# Closure-time criterion for bottom-up gap fill

## 1. Geometry and premises

I want the condition under which a film growing on both walls of a trench fills it without enclosing a void. I take a trench that is mirror-symmetric about its midplane and uniform along its length, so that one cross-section describes it. The depth $z$ runs downward from the plane of the original mouth, $z=0$, to the original floor, $z=H$, and $x$ is the lateral distance from the midplane.

The initial full width is $w(z)$. The full gap between the two film surfaces after $N$ deposition cycles is $W(z,N)$, so $W(z,0)=w(z)$. The growth per cycle $g(z)$ is the thickness that one cycle adds to one surface, measured along the surface normal. A prime means $d/dz$, and the subscripts t and b mark values at the top, $z=0$, and at the bottom, $z=H$.

My premises are these.

- **P1, continuum film.** The film surface is sharp and $N$ is a continuous variable. The functions $w$ and $g$ are positive and twice continuously differentiable on $0\le z\le H$. Deposited material stays in place, without flow, shrinkage or etching.
- **P2, fixed growth profile.** A surface element connected to the gas supply advances along its normal by $g(z)$ per cycle, where $z$ is its present depth. The function $g$ is the same for the walls and the floor, and the same in every cycle from the first on.
- **P3, access from above.** Gas enters through the mouth, and none arrives along the length of the trench. The film above the plane $z=0$ leaves a passage at least as wide as $W(0,N)$. A surface with no open path to the mouth stops growing.
- **P4, gentle slopes.** I call *uninterrupted growth* the evolution that P2 would give if no surface were cut off. In uninterrupted growth the wall slope $\tfrac12|\partial W/\partial z|$ stays at or below a bound $p$ until the walls meet at that depth. I take $p^2\ll1$ and work to lowest order in $p$.
- **P5, flat floor.** The floor stays horizontal and meets each wall in a corner.

A depth is *open* if its point on the midplane is not yet covered by film, and *closed* otherwise. A depth is *sealed off* if it is open while some smaller depth is closed. By P3 a sealed depth receives no more film, and by P1 it then stays open as part of a void. I call a fill *void-free* if no depth is sealed off at any stage.

## 2. Motion of the walls

The right-hand wall is the curve $x=W(z,N)/2$. I describe it as the zero level of

$$\Phi(x,z,N)=\tfrac12W(z,N)-x,$$

which is positive on the gas side. The unit normal pointing into the gas is therefore $\mathbf n=\nabla\Phi/|\nabla\Phi|$, with

$$|\nabla\Phi|=\sqrt{1+\tfrac14\left(\frac{\partial W}{\partial z}\right)^2}.$$

During $dN$ cycles a surface point moves by $g\,\mathbf n\,dN$, by P2. It remains on the surface, so the total change of $\Phi$ along its path vanishes:

$$\frac{\partial\Phi}{\partial N}+g\,\mathbf n\cdot\nabla\Phi=\frac{\partial\Phi}{\partial N}+g\,|\nabla\Phi|=0.$$

Inserting $\partial\Phi/\partial N=\tfrac12\,\partial W/\partial N$ gives the equation of motion of the gap,

$$\frac{\partial W}{\partial N}=-2g(z)\sqrt{1+\tfrac14\left(\frac{\partial W}{\partial z}\right)^2}. \tag{1}$$

The factor 2 counts the two walls, and the square root converts a normal advance into a horizontal one.

By P4 the square root lies between 1 and $\sqrt{1+p^2}$. Since $g$ does not depend on $N$, I can integrate both bounds at fixed depth:

$$w-2gN\sqrt{1+p^2}\;\le\;W(z,N)\;\le\;w-2gN.$$

The walls therefore meet at a cycle number between $w/(2g\sqrt{1+p^2})$ and $w/(2g)$. The relative distance between these limits is $1-(1+p^2)^{-1/2}$, which is at most $p^2/2$. To lowest order in $p$ they coincide, and I have

$$W(z,N)=w(z)-2g(z)N. \tag{2}$$

At this order each depth evolves independently of its neighbours. Setting $W=0$ defines the **local closure number**

$$N_c(z)=\frac{w(z)}{2g(z)}. \tag{3}$$

With it, (2) takes the form

$$W(z,N)=2g(z)\,\bigl[N_c(z)-N\bigr]. \tag{4}$$

Because $g>0$, the walls are apart at depth $z$ for $N<N_c(z)$ and touch at $N=N_c(z)$.

I will also need the wall slope at the moment of contact. Differentiating (4) gives $\partial W/\partial z=2g'(N_c-N)+2gN_c'$, and the first term vanishes at contact, so

$$\frac12\left.\frac{\partial W}{\partial z}\right|_{N=N_c}=g\,N_c'. \tag{5}$$

Together with P4 this implies $|N_c'|\le p/g$.

## 3. Motion of the floor

A depth can also be closed by the rising floor. By P2 and P5 the floor depth $z_f(N)$ obeys

$$\frac{dz_f}{dN}=-g(z_f),\qquad z_f(0)=H.$$

Separating the variables gives the number of cycles the floor needs to reach depth $z$:

$$N_f(z)=\int_z^H\frac{d\zeta}{g(\zeta)}. \tag{6}$$

This function vanishes at $z=H$ and decreases strictly with depth, since $N_f'=-1/g$. In uninterrupted growth a depth closes when the walls meet there or the floor arrives, whichever is earlier. Its closing number is thus

$$T(z)=\min\bigl[N_c(z),\,N_f(z)\bigr], \tag{7}$$

and it is open for $N<T(z)$.

To see which mechanism acts where, I differentiate the difference of the two numbers and use the bound that follows from (5):

$$(N_c-N_f)'=N_c'+\frac1g\;\ge\;\frac{1-p}{g}>0.$$

The difference rises strictly with depth, and it is positive at $z=H$, where $N_f=0$. If it is non-negative at the mouth as well, the floor closes every depth in turn from below and nothing is sealed off. I set that case aside with one more premise.

- **P6, deep trench.** The walls meet at the mouth before the floor could arrive there: $N_c(0)<N_f(0)$.

If $g_{\max}$ is an upper bound on $g$, then (6) gives $N_f(0)\ge H/g_{\max}$, so $N_c(0)<H/g_{\max}$ is enough for P6. Under P6 the difference $N_c-N_f$ changes sign once, at a depth $z_x$ between 0 and $H$:

$$N_c(z_x)=N_f(z_x). \tag{8}$$

Above $z_x$ the walls close the trench and $T=N_c$. Below $z_x$ the floor closes it and $T=N_f$.

## 4. The criterion

**Claim.** Under P1–P6 the fill is void-free if and only if $T(z)$ never increases with depth.

*Sufficiency.* Let $T$ be non-increasing, and follow the uninterrupted growth. If a depth $z_2$ is open at cycle $N$, then $T(z_2)>N$. Every smaller depth $z_1$ has $T(z_1)\ge T(z_2)>N$ and is open too. The midplane from the mouth down to $z_2$ therefore lies in the gas, and $z_2$ is connected to the supply. This holds for every open depth at every $N$, so P3 never stops the growth of an exposed surface. The uninterrupted growth is then the actual evolution, and no depth is sealed off.

*Necessity.* Suppose that the fill is void-free and that there are two depths $z_1<z_2$ with $T(z_1)<T(z_2)$. In a void-free fill no surface is cut off, so the growth is uninterrupted and (7) applies. I choose $N$ with $T(z_1)\le N<T(z_2)$. At this stage $z_1$ is closed and $z_2$ is open, which means that $z_2$ is sealed off. This contradicts the supposition, so no such pair of depths exists.

Below $z_x$ the function $T$ equals $N_f$ and decreases for any growth profile. Since $T$ is continuous at $z_x$, the claim reduces to a statement about the walls: the fill is void-free if and only if $N_c$ is non-increasing on $0\le z\le z_x$. Imposing the same requirement on the whole depth gives a sufficient condition for which I need not locate $z_x$:

$$\boxed{\;\frac{d}{dz}\,\frac{w(z)}{2g(z)}\le0\ \text{ on }0\le z\le H\quad\Longrightarrow\quad\text{no depth is sealed off.}\;} \tag{9}$$

This is the closure-time criterion. When it holds, the mouth is the last depth to close, and the trench is full after $N_c(0)=w_t/(2g_t)$ cycles.

### Equivalent forms

The logarithmic derivative of (3) is $N_c'/N_c=w'/w-g'/g$. Since $N_c>0$, the condition in (9) is the same as

$$-\frac{w'}{w}\;\ge\;-\frac{g'}{g}\qquad\text{at every depth.} \tag{10}$$

The fractional narrowing of the trench per unit depth has to be at least as large as the fractional loss of growth per cycle. Integrating (10) between two depths $z_1<z_2$ and exponentiating gives

$$\frac{w(z_2)}{w(z_1)}\;\le\;\frac{g(z_2)}{g(z_1)}. \tag{11}$$

Conversely, (11) for all pairs of depths says that $N_c(z_2)\le N_c(z_1)$, which is the condition in (9) again.

### Consequences

For depth-independent growth, $g'=0$, condition (10) becomes $w'\le0$, so a trench that nowhere widens with depth fills without a void. For vertical walls, $w'=0$, it becomes $g'\ge0$. A growth per cycle that falls with depth anywhere above $z_x$ therefore leaves a void between vertical walls.

Multiplying $g$ by a constant leaves (10) unchanged. I can also relax P2 to a growth per cycle $f(N)\,g(z)$, with a positive factor $f$ common to all depths. In terms of the effective count $\tilde N=\int_0^N f(\nu)\,d\nu$, the equations for the walls and the floor regain their earlier form. Because $\tilde N$ increases with $N$, the order in which the depths close is the same, and so is the criterion.

In a void-free fill, the remaining gap ends in a wedge while the walls close depths above $z_x$ at which $N_c'<0$. Its tip lies at the depth $z_*(N)$ defined by $N_c(z_*)=N$. By (5) the half-angle $\beta$ of the wedge obeys $\tan\beta=-gN_c'$. Differentiating the definition of $z_*$ with respect to $N$ gives

$$\frac{dz_*}{dN}=\frac{1}{N_c'(z_*)}=-\frac{g(z_*)}{\tan\beta}. \tag{12}$$

The tip moves upward, and since $\tan\beta\le p$ it rises by at least $g/p$ per cycle. This upward motion of the closing point is what I mean by bottom-up fill. If instead a void-free fill has $N_c'=0$ over an interval above $z_x$, the walls become parallel there and meet along the whole interval at once. I call that contact a seam. It encloses no area and is the borderline case of the criterion.

## 5. Linear width and linear growth profile

Now I take straight walls and a growth per cycle that is linear in depth:

$$w(z)=w_t+(w_b-w_t)\frac zH,\qquad g(z)=g_t+(g_b-g_t)\frac zH.$$

The quotient rule applied to (3) gives $N_c'=(w'g-wg')/(2g^2)$. With $s=z/H$, the numerator multiplied by $H$ is

$$(w_b-w_t)\bigl[g_t+(g_b-g_t)s\bigr]-(g_b-g_t)\bigl[w_t+(w_b-w_t)s\bigr].$$

The two terms proportional to $s$ cancel. What remains is $(w_b-w_t)g_t-(g_b-g_t)w_t=w_bg_t-w_tg_b$, so

$$N_c'(z)=\frac{w_bg_t-w_tg_b}{2H\,g(z)^2}. \tag{13}$$

The sign of $N_c'$ is the same at all depths. Hence $N_c$ is non-increasing above $z_x$ if and only if it is non-increasing over the whole trench, and in this case (9) is necessary as well as sufficient. Dividing $w_bg_t\le w_tg_b$ by the positive product $w_tg_t$, I obtain

$$\boxed{\;\frac{w_b}{w_t}\;\le\;\frac{g_b}{g_t}\;} \tag{14}$$

as the condition for a void-free fill with linear profiles. I call (14) the *end-point test*, because it is (11) for the pair $z_1=0$, $z_2=H$.

The taper angle $\alpha$ of the original wall, measured from the vertical, is given by $\tan\alpha=(w_t-w_b)/(2H)$. Substituting $w_b=w_t-2H\tan\alpha$ in (14) turns it into

$$\tan\alpha\;\ge\;\frac{w_t}{2H}\left(1-\frac{g_b}{g_t}\right). \tag{15}$$

The least admissible value of $\tan\alpha$ is the fractional loss of growth from top to bottom, divided by twice the aspect ratio $H/w_t$.

### When the test is met

If (14) holds as a strict inequality, I find the wedge tip by setting (2) to zero and solving the resulting linear equation for the depth:

$$z_*(N)=H\,\frac{w_t-2g_tN}{(w_t-w_b)-2(g_t-g_b)N}.$$

This applies from $N=N_c(z_x)$, when the floor is pinched out between the walls, to $N=w_t/(2g_t)$, when the tip reaches the mouth. If (14) holds as an equality, all depths above $z_x$ close at once in a seam.

### When the test is violated

If (14) is violated, $N_c$ increases with depth and the walls first touch at the mouth, at $N_t=w_t/(2g_t)$. All growth inside the trench stops at that moment. Inserting $N_t$ in (2) gives the gap that is left:

$$W(z,N_t)=w(z)-\frac{w_t}{g_t}\,g(z)=\left(w_b-w_t\frac{g_b}{g_t}\right)\frac zH.$$

For the position of the floor I write $g=g_t-\kappa z$, with $\kappa=(g_t-g_b)/H$. The floor equation then gives $d\,g(z_f)/dN=\kappa\,g(z_f)$, whose solution is $g(z_f)=g_b\,e^{\kappa N}$. Solving for the depth at $N=N_t$, I find the lower end of the void,

$$z_v=H-\frac{g_b}{\kappa}\left(e^{\kappa N_t}-1\right),$$

which tends to $H-g_bN_t$ for $\kappa\to0$ and is positive by P6. The void is a triangle with its apex at the mouth. Its cross-sectional area is

$$A=\int_0^{z_v}W(z,N_t)\,dz=\left(w_b-w_t\frac{g_b}{g_t}\right)\frac{z_v^2}{2H}. \tag{16}$$

The area goes to zero as the equality in (14) is approached.

## 6. Straight walls with a curved growth profile

I keep $w$ linear and let $g$ be curved. It is convenient to define

$$F(z)=w\,g'-w'g,\qquad\text{so that}\qquad N_c'=-\frac{F}{2g^2}.$$

The condition in (9) reads $F\ge0$. On differentiating $F$, the two terms $w'g'$ cancel and $w''=0$, which leaves

$$F'=w\,g''. \tag{17}$$

For a convex profile, $g''\ge0$, the function $F$ is smallest at the mouth, and it is enough to check (10) there. For a concave profile, $g''\le0$, it is smallest at the bottom. With $w'=-(w_t-w_b)/H$, the requirement $F(H)\ge0$ becomes

$$\frac{w_t-w_b}{H\,w_b}\;\ge\;-\frac{g'(H)}{g_b}. \tag{18}$$

Concavity implies $-g'(H)\ge(g_t-g_b)/H$. Inserting this in (18) gives $w_t/w_b\ge g_t/g_b$, so (18) implies the end-point test. For a linear $g$ the two conditions coincide. For a strictly concave $g$ the inequality on $g'(H)$ is strict, and a trench can pass the end-point test while violating (18).

To see whether a void forms in that case, I take $g''<0$ and $F(0)>0>F(H)$. By (17), $F$ then has a single zero $z_m$. The closure number falls with depth above $z_m$ and rises below it. If $z_m\ge z_x$, it is non-increasing on $0\le z\le z_x$ and the fill is void-free. If $z_m<z_x$, the walls first touch at

$$F(z_m)=0,\qquad N_m=N_c(z_m). \tag{19}$$

At that moment the floor is at the depth $z_v$ given by $N_f(z_v)=N_m$. The condition $z_m<z_x$ is equivalent to $N_m<N_f(z_m)$, and hence to $z_v>z_m$. The depths between $z_m$ and $z_v$ are then open and sealed off, and the void has the area

$$A=\int_{z_m}^{z_v}\bigl[w(z)-2g(z)N_m\bigr]\,dz. \tag{20}$$

The integrand and, by (5), its slope vanish at $z_m$. Its second derivative, $-2g''N_m$, is positive, so the void is widest at its floor, where its width is $W_v=w(z_v)-2g(z_v)N_m$. Above $z_m$ the closure number decreases with depth, and that part of the trench closes from the bottom up without a second void.

## 7. Illustration: radical-limited plasma SiO₂ in a tapered trench

### Growth model

I treat a model of plasma-enhanced atomic layer deposition of SiO₂. In each cycle the silicon precursor saturates the surface at all depths. An oxygen plasma step of duration $t_p$ then converts a fraction $\theta$ of the adsorbed precursor into oxide, at a rate proportional to the local radical flux and to the unconverted fraction. I prescribe a radical flux proportional to $e^{-z/\lambda}$, so that

$$\frac{d\theta}{dt}=\frac{e^{-z/\lambda}}{\tau}\,(1-\theta),\qquad\theta(0)=0,$$

where $\tau$ is the conversion time at the mouth and $\lambda$ is the decay length of the flux. I assume that every cycle starts from the same surface state, that the flux profile stays the same as the gap narrows, and that the thickness added is $g_{\rm sat}\,\theta(t_p)$. These assumptions make P2 hold in the model. Integrating the rate equation gives

$$g(z)=g_{\rm sat}\left(1-e^{-D(z)}\right),\qquad D(z)=\frac{t_p}{\tau}\,e^{-z/\lambda}, \tag{21}$$

with $D$ the dimensionless radical dose.

The assumed parameters are $g_{\rm sat}$ = 0.1 nm per cycle, $\tau$ = 0.1 s and $\lambda$ = 500 nm, and all the results below belong to this model. The trench has $H$ = 1000 nm, $w_t$ = 100 nm and $w_b$ = 80 nm. Its width ratio is $w_b/w_t$ = 0.800 and its taper angle is 0.573°. I compare plasma exposures of 1 s, 1.5 s and 3 s.

### Exposure thresholds

Using $D'=-D/\lambda$, I differentiate (21) twice:

$$-\frac{g'}{g}=\frac{\psi(D)}{\lambda},\qquad\psi(D)=\frac{D}{e^D-1},\qquad g''=\frac{g_{\rm sat}}{\lambda^2}\,D\,(1-D)\,e^{-D}.$$

The function $\psi$ decreases strictly with $D$, because $1/\psi=\sum_{k\ge0}D^k/(k+1)!$ increases. The dose is smallest at the bottom, so the profile is strictly concave throughout the trench if $D_b>1$. This is the case for all three exposures.

From (21), $\partial\ln g/\partial\ln t_p=\psi(D)$, which is larger at the bottom than at the top. The ratio $g_b/g_t$ therefore rises with exposure. It reaches $w_b/w_t$ at $t_p$ = 1.19 s, and longer exposures pass the end-point test.

The local condition (18) becomes

$$\psi(D_b)\;\le\;\frac{\lambda\,(w_t-w_b)}{H\,w_b}.$$

The right-hand side is 0.125, and equality holds at the bottom dose $D_*$ = 3.31, which lies in the concave range. Since $\psi$ decreases, every exposure with

$$t_p\;\ge\;\tau\,D_*\,e^{H/\lambda}$$

satisfies (9) and gives a void-free fill. This sufficient exposure is 2.45 s, or 2.06 times the end-point threshold.

### Check of the premises

For P4, the wall slope that follows from (2) is the magnitude of $|g'|N-\tan\alpha$. Up to local closure and for $D\ge1$,

$$0\le|g'|N\le|g'|N_c=\frac{w\,\psi(D)}{2\lambda}\le\frac{w_t}{2\lambda\,(e-1)}.$$

The slope is thus bounded by the larger of this last expression and $\tan\alpha$. That gives $p$ = 0.0582, for which $p^2/2$ = 0.00169. For P6, the floor needs at least $H/g_{\rm sat}$ = 10000 cycles to reach the mouth, which exceeds $N_c(0)$ for each exposure in the table below.

### The three fills

Equations (3) and (21) give these values at the two ends of the trench.

| $t_p$ (s) | $D_b$ | $g_b/g_t$ | $N_c(0)$ | $N_c(H)$ | Test (14) | Condition (18) |
|---|---|---|---|---|---|---|
| 1 | 1.35 | 0.742 | 500 | 539 | violated | violated |
| 1.5 | 2.03 | 0.869 | 500 | 460 | met | violated |
| 3 | 4.06 | 0.983 | 500 | 407 | met | met |

A linear growth profile with these end values would fill the trench without a void at the two longer exposures. At the shortest it would need a taper of at least 0.740° by (15), and with the actual taper it would leave a void of 2700 nm² by (16).

For the concave profile (21), both shorter exposures have $F(0)>0>F(H)$. I solve (19) for the point of first contact, (6) for the floor depth at that moment, and (20) for the area.

| $t_p$ (s) | $z_m$ (nm) | $N_m$ | $z_v$ (nm) | $W_v$ (nm) | $A$ (nm²) |
|---|---|---|---|---|---|
| 1 | 530 | 461 | 965 | 10.0 | 1480 |
| 1.5 | 742 | 440 | 961 | 2.50 | 181 |

In both cases $z_v>z_m$, so a void is enclosed. At 1.5 s this happens although the closure number is smaller at the bottom than at the mouth, because its minimum lies at an intermediate depth that the floor has not yet reached.

At 3 s the closure number decreases over the whole depth. By (8) the floor rises to $z_x$ = 960 nm, where the walls pinch it out after 409 cycles. The wedge tip then climbs according to (12) and reaches the mouth after 500 cycles, with no depth sealed off.

A minimum of the closure number inside the trench distinguishes the two fills that leave a void, as the plot of $N_c(z)$ from (3) and (21) shows for the same trench and $\lambda$ = 500 nm. The minimum moves down from $z_m$ = 530 nm at 1 s to 742 nm at 1.5 s, where the curve ends below its starting value and so passes the end-point test despite its rise. Only at 3 s does the curve fall all the way, so that the walls close in order from $z_x$ up to the mouth.

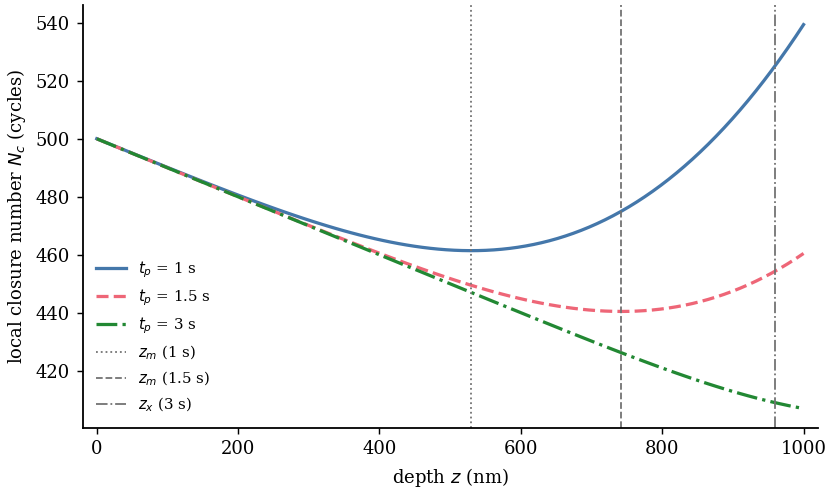

